Student: I want to choose the pH of a cleaning solution that binds dissolved Fe³⁺ with a monoprotic hydroxamate. The ligand binds as its anion L⁻, so I would raise the pH until all of it is deprotonated.

Lecturer: Hydroxide competes for the iron as you do that. Let us write down both competitions. HL is the protonated ligand. Square brackets mean equilibrium concentrations divided by 1 mol/L, h = [H⁺], and pH = −log₁₀ h. Temperature, ionic medium and water activity are fixed, so the following concentration constants are fixed and dimensionless:

HL ⇌ H⁺ + L⁻, Ka = h[L⁻]/[HL]
Fe³⁺ + H₂O ⇌ FeOH²⁺ + H⁺, Kh = h[FeOH²⁺]/[Fe³⁺]
Fe³⁺ + L⁻ ⇌ FeL²⁺, K = [FeL²⁺]/([Fe³⁺][L⁻])

As usual, pKa = −log₁₀ Ka and pKh = −log₁₀ Kh. The premises are that these are the iron and ligand species present, that everything is at equilibrium, and that no solid forms.

Student: K is a constant. How can it have an optimum pH?

Lecturer: K does not. The conditional constant does, because it counts all the iron and all the ligand that are not bound to each other:

K′ = [FeL²⁺]/(M′L′), with M′ = [Fe³⁺] + [FeOH²⁺] and L′ = [L⁻] + [HL].

Student: Why should I want K′ to be large? I care about how much iron is bound.

Lecturer: Fix the total iron m and the total ligand n, and let x be the concentration of the complex, all in the same dimensionless units. Then

K′ = x/[(m − x)(n − x)].

For x between 0 and the smaller of m and n, the numerator rises with x and both factors below it fall. So K′ rises with x, and therefore x rises with K′. At fixed totals, the pH that maximises K′ also maximises the bound iron.

Student: Fine. Now put the pH in.

Lecturer: The acidity constants give [FeOH²⁺] = [Fe³⁺]Kh/h and [HL] = [L⁻]h/Ka. Hence

M′ = [Fe³⁺](1 + Kh/h)
L′ = [L⁻](1 + h/Ka)

Substitute these into K′ and use the definition of K:

K′ = K/D, where D = (1 + Kh/h)(1 + h/Ka).

Multiplying out gives

D = 1 + Kh/Ka + Kh/h + h/Ka.

Your high pH makes h small and Kh/h large. A low pH makes h/Ka large. Both lower K′.

Student: So you differentiate and set the result to zero. That could give a minimum, or one of several stationary points.

Lecturer: Completing a square avoids the question. The product of the two variable terms is (Kh/h)(h/Ka) = Kh/Ka, which does not contain h. Therefore

Kh/h + h/Ka = 2√(Kh/Ka) + [√(h/Ka) − √(Kh/h)]².

Put this into D and collect the constant terms:

D = [1 + √(Kh/Ka)]² + [√(h/Ka) − √(Kh/h)]².

The first square is fixed. The second is never negative, and it vanishes when h/Ka = Kh/h, that is, when h² = KaKh. Since h is positive, there is one such point:

h₀ = √(KaKh).

Taking −log₁₀ of both sides gives the optimum, and D at that point gives the maximum:

pH₀ = ½(pKa + pKh)
K′max = K/[1 + √(Kh/Ka)]²

Student: I would have expected the optimum where most of the ligand is L⁻ and most of the iron is Fe³⁺.

Lecturer: That depends on the constants. Write r = √(Kh/Ka). At h₀ both ratios, [HL]/[L⁻] and [FeOH²⁺]/[Fe³⁺], equal r. The free fractions [L⁻]/L′ and [Fe³⁺]/M′ are then both 1/(1 + r). If pKh is below pKa, then r exceeds 1, and less than half of each is in the binding form. The optimum is a compromise with equal free fractions, and K′max is K times the square of that fraction.

Student: How carefully must I hold the pH there?

Lecturer: Set h = h₀eᵘ, so that u = −(ln 10)(pH − pH₀). Then Kh/h = re⁻ᵘ and h/Ka = reᵘ, and

D = 1 + r² + 2r cosh u.

Dividing by the minimum (1 + r)² gives

K′max/K′ = 1 + 2r(cosh u − 1)/(1 + r)².

The curve is symmetric about pH₀. Because r/(1 + r)² < 1/r, the excess over 1 is smaller than 2(cosh u − 1)/r. At a fixed distance u from the optimum, a large r makes the top flat.

Student: A flat top worries me. A small extra effect could push the maximum a long way. What if the iron takes a second hydroxide?

Lecturer: Then we change the premise and repeat the calculation. Add

FeOH²⁺ + H₂O ⇌ Fe(OH)₂⁺ + H⁺, K₂ = h[Fe(OH)₂⁺]/[FeOH²⁺].

Now [Fe(OH)₂⁺] = [Fe³⁺]KhK₂/h², and this species joins M′. The new denominator is

D₂ = (1 + Kh/h + KhK₂/h²)(1 + h/Ka).

Multiply out:

D₂ = 1 + Kh/Ka + h/Ka + Kh(1 + K₂/Ka)/h + KhK₂/h².

Its derivative with respect to h is

dD₂/dh = [h² − Kh(Ka + K₂) − 2KaKhK₂/h]/(Ka h²).

Student: Here you do need to show that the stationary point is a minimum of D₂.

Lecturer: The bracket increases with h, from −∞ as h → 0 to +∞ as h → ∞. It changes sign once, from negative to positive. So D₂ has one minimum, and K′ has one maximum, at the positive root h₂ of

h² = Kh(Ka + K₂) + 2KaKhK₂/h.

Divide by h₀² = KaKh:

(h₂/h₀)² = 1 + K₂/Ka + 2(K₂/h₂).

The right side exceeds 1, so h₂ > h₀. The second hydrolysis moves the optimum to lower pH.

Student: When may I keep the simple midpoint?

Lecturer: Since h₂ > h₀, the last term is smaller than 2(K₂/h₀). The midpoint is recovered when K₂ is much smaller than both Ka and √(KaKh). If K₂ is much larger than Ka, the term K₂/Ka alone moves the optimum far from the midpoint.

Student: Then give me numbers for iron and the hydroxamate, with and without the second step.

Lecturer: We take a model of that pair with assumed constants: pKh = 2.2, pKa = 9, log₁₀ K = 11 and, for the second step, pK₂ = −log₁₀ K₂ = 3.5. The results are the model's.

With the first hydrolysis alone,

pH₀ = 5.60
log₁₀ K′max = 4.20

One pH unit away from this optimum, K′ is lower by 0.32 percent. This is the flat top.

With the second hydrolysis included, the root of the equation for h₂ gives

pH₂ = −log₁₀ h₂ = 2.85
log₁₀ K′max = log₁₀(K/D₂) = 4.04

The broad plateau around pH₀ gives way to a narrower peak at lower pH when the second hydrolysis is included. The curves show log₁₀ K′ against pH without and with that step, for fixed pKh = 2.2, pKa = 9 and log₁₀ K = 11, with pK₂ = 3.5 for the second step. The vertical lines mark the two optima, pH₀ and pH₂.

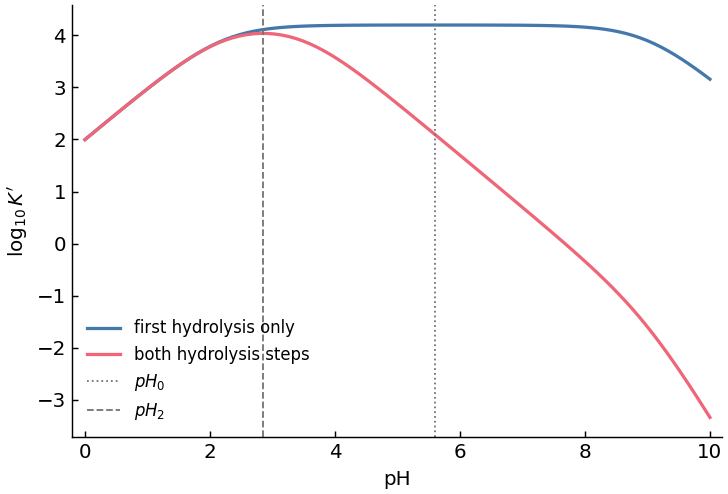

Student: And if I had stayed at the midpoint?

Lecturer: In the model with both steps, K′ at pH 5.60 is smaller than its maximum by a factor of 88. The assumed K₂ is larger than Ka, so the condition for the midpoint is not met. For this model solution, set the pH to 2.85.